Charge pumped by a sliding lattice: a wrong attempt and its repair

The attempt below is wrong: it takes the charge moved in the first cycle for the charge per cycle, and so keeps an oscillating interband term. At each "Predict", answer before reading on.

The model

Non-interacting spinless particles of mass m move along z in the potential V₀ cos(2πz/a − ωt), with V₀ and ω positive. Before t = 0 the potential is at rest and its lowest r bands are filled, with r = 1 or 2. The sliding starts suddenly and has period T = 2π/ω. Let Q(N) be the number of particles moved towards +z in N cycles, averaged over a lattice cell. We seek Q∞, the limit of Q(N)/N for large N.

Take V₀ and ħω small against 4E₀, where E₀ = π²ħ²/(2ma²). We adopt a two-wave model, to which all results refer: keep the plane waves of wavenumber k ± rπ/a that meet at the gap above the filled bands, and let k run over the whole line with symmetric limits. With Pauli matrices σ₁, σ₂, σ₃, and a multiple of the unit matrix dropped,

H = ħvkσ₃ + (Δ/2)(σ₁ cos rωt + σ₂ sin rωt),  v = rπħ/(ma).

The first gap is Δ = V₀. At the second gap the waves couple through the wave midway between them, with second-order amplitude (V₀/2)²/(4E₀), so that gap is narrower: Δ = V₀²/(8E₀).

The velocity is ħk/m + vσ₃, and its first part cancels between k and −k. For r = 2 both states at the first gap are filled and add no current, since tr σ₃ = 0. Define

x = 2ħvk/Δ,  δ = rħω/Δ,  y = x − δ.

The current is then J = v ∫ ⟨σ₃⟩ dk/2π = (Δ/4πħ) ∫ ⟨σ₃⟩ dx.

The wrong attempt

Line 1. Write the state as exp(−irωtσ₃/2) times a rotating-frame state. This leaves σ₃ unchanged and gives the constant Hamiltonian

H′ = (Δ/2)(σ₁ + yσ₃).

Predict: how does the vector ⟨σ⟩ move in this frame?

Line 2. It starts in the lower band, along −(1, 0, x), and precesses about (1, 0, y) at the frequency Ω = (Δ/ħ)√(1 + y²). Projection on that axis gives the mean of ⟨σ₃⟩ as −y(1 + xy)/[√(1 + x²)(1 + y²)]. The starting vector and the axis both lie in the 1–3 plane, so the remainder varies as cos Ωt:

⟨σ₃⟩ = −x/√(1 + x²) + δ(1 − cos Ωt)/[√(1 + x²)(1 + y²)].  (1)

Line 3. The first term is odd in x and drops out of J. Integrating over N cycles, with ΩT = 2πr√(1 + y²)/δ, gives

Q(N) = rNF − B(N),  (2)

F = (1/2) ∫ dx/[√(1 + x²)(1 + y²)],

B(N) = (δ/4π) ∫ sin(NΩT) dx/[√(1 + x²)(1 + y²)^(3/2)].

Line 4. The Hamiltonian has period T, so every cycle moves the same charge, and Q∞ = Q(1) = rF − B(1).

Line 5. Take r = 1 and small δ. F is even in δ and equals 1 at δ = 0, because ∫ (1 + x²)^(−3/2) dx = 2. The phase in B(1) is stationary at y = 0, where it has the expansion (2π/δ)(1 + y²/2). The stationary-phase value of the integral is √δ sin(2π/δ + π/4), so

Q∞ = 1 − (δ^(3/2)/4π) sin(2π/δ + π/4) + O(δ²).  (wrong)

The symptom

Predict: if line 4 holds, what must Q(2) − Q(1) be?

It must equal Q(1). Test this on a model semiconductor channel with the assumed parameters m = 0.1 electron masses, a = 50 nm and V₀ = 0.5 meV. These give E₀ = 1.50 meV and a second gap of 0.0208 meV. For r = 1 and ħω = 0.04 meV, numerical integration of (2) gives

first cycle: Q(1) − 1 = 3.9 × 10⁻⁴,

second cycle: Q(2) − Q(1) − 1 = −0.0030.

The first cycle moves more than one particle and the second moves less. The attempt therefore contradicts its own equation (2).

The faulty line

Predict: which line assumes something about the state that was shown for the Hamiltonian alone?

It is line 4. The one-cycle propagator is (−1)^r exp(−iH′T/ħ), so its eigenstates, the Floquet states, are those of H′. Their quasienergies are ε± = ±ħΩ/2, up to a constant independent of k. The initial state is a superposition of the two, and their relative phase advances by ΩT in each cycle. Successive cycles thus start from different states.

The term cos Ωt in (1) is the interference of the two Floquet states, and B(N) is its accumulated charge. Replacing |sin(NΩT)| and 1/√(1 + x²) by their upper bound 1 gives

|B(N)| ≤ δ/2π for every N.  (3)

Line 4 counts this bounded displacement afresh in every cycle.

The mended derivation

Divide (2) by N before taking the limit. By (3), B(N)/N tends to zero, so

Q∞ = rF.  (4)

Hölder's inequality with exponents 3 and 3/2 gives F ≤ (1/2) · 2^(1/3) · 2^(2/3) = 1. The long-time charge per cycle therefore cannot exceed r.

Predict: which property of the initial state survives in (4)?

The Floquet occupations survive. The angle between the starting vector and the precession axis fixes them as n₊ = w and n₋ = 1 − w, with

w = (1/2)[1 − (1 + xy)/√((1 + x²)(1 + y²))].

The band slopes are dε±/dk = ±ħvy/√(1 + y²). The mean of ⟨σ₃⟩ in line 2 equals (2w − 1)y/√(1 + y²), so (4) can be written

Q∞ = (T/ħ) Σ± ∫ (dk/2π) n± dε±/dk = r + (r/δ) ∫ w y dx/√(1 + y²).  (5)

The integer comes from −∫ y dx/√(1 + y²) = 2δ, with limits symmetric in x. A filled lower Floquet band thus pumps r particles at any δ. The deficit comes from the weight w thrown across the gap, which is the Zener loss of a sudden start. To leading order

w = δ²/[4(1 + x²)²] = |ħ⟨u₊|∂u₋/∂t⟩/(E₊ − E₋)|²,

where u± and E± are the instantaneous eigenstates and energies of H.

Predict: w is of order δ² and (5) has a prefactor 1/δ. Is the deficit of first order?

It is not, because the leading weight is even in x and the leading slope is odd. To find the next order, expand 1/(1 + y²) in F. Its first-order term is odd in x, and its second-order term is δ²(3x² − 1)/(1 + x²)³. With ∫ (1 + x²)^(−7/2) dx = 16/15 and ∫ x²(1 + x²)^(−7/2) dx = 4/15,

Q∞ = r[1 − (2/15)δ² + O(δ⁴)],  δ = rħω/Δ.  (6)

If the speed is instead ramped up smoothly, y moves from x to x − δ while the gap of H′ stays at least Δ. By the adiabatic theorem w then tends to zero at each k as the ramp is made slower, and w = 0 in (5) gives Q∞ = r.

The size of the error

Predict: does slower sliding make the one-cycle estimate of the deficit more reliable?

For r = 1 and small δ, the false term has amplitude δ^(3/2)/4π and the true deficit is 2δ²/15. Their ratio, 15/(8π√δ), grows without bound as δ tends to zero. For the model channel, the integrals in (2) give:

r | ħω (meV) | δ | wrong deficit r − Q(1) | true deficit r − Q∞ | error Q(1) − Q∞
1 | 0.03 | 0.0600 | −6.52 × 10⁻⁴ | 4.80 × 10⁻⁴ | 0.00113
1 | 0.04 | 0.0800 | −3.90 × 10⁻⁴ | 8.52 × 10⁻⁴ | 0.00124
1 | 0.05 | 0.100 | 0.00305 | 0.00133 | −0.00172
2 | 0.04 | 3.85 | 1.07 | 1.13 | 0.0590

In the first two rows the slip gives the deficit the wrong sign. In the third it overstates the deficit by a factor of 2.3. In the last row the narrow second gap makes δ larger than 1, and the Zener loss exceeds the error of the slip: the pump moves 0.872 particles per cycle instead of 2.

How does the one-cycle estimate behave between the speeds of the table? For r = 1 the curves show the true deficit 2δ²/15 from (6) and the wrong one, which adds the stationary-phase term (δ^(3/2)/4π) sin(2π/δ + π/4), while the points are the full integrals of the first three rows. The true deficit is positive and rises smoothly with δ, whereas the wrong one swings about it with an amplitude larger than the deficit itself and changes sign again and again.

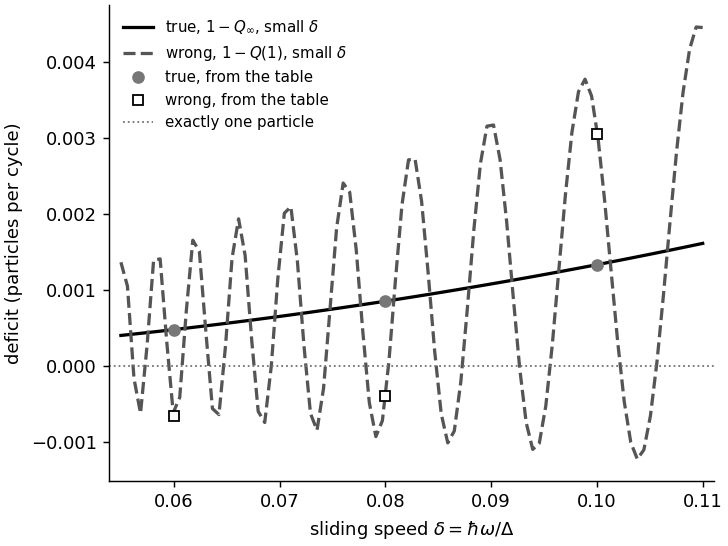

Over N cycles the slip miscounts by NQ(1) − Q(N) = −NB(1) + B(N). For the second row and N = 1000, the first term is 1.24 particles, while the second is at most 0.0127 in magnitude. By (3), Q(N)/N gives the true deficit to within a tenth of its value once N ≥ 10δ/[2π(r − Q∞)], which for that row is met from 150 cycles on.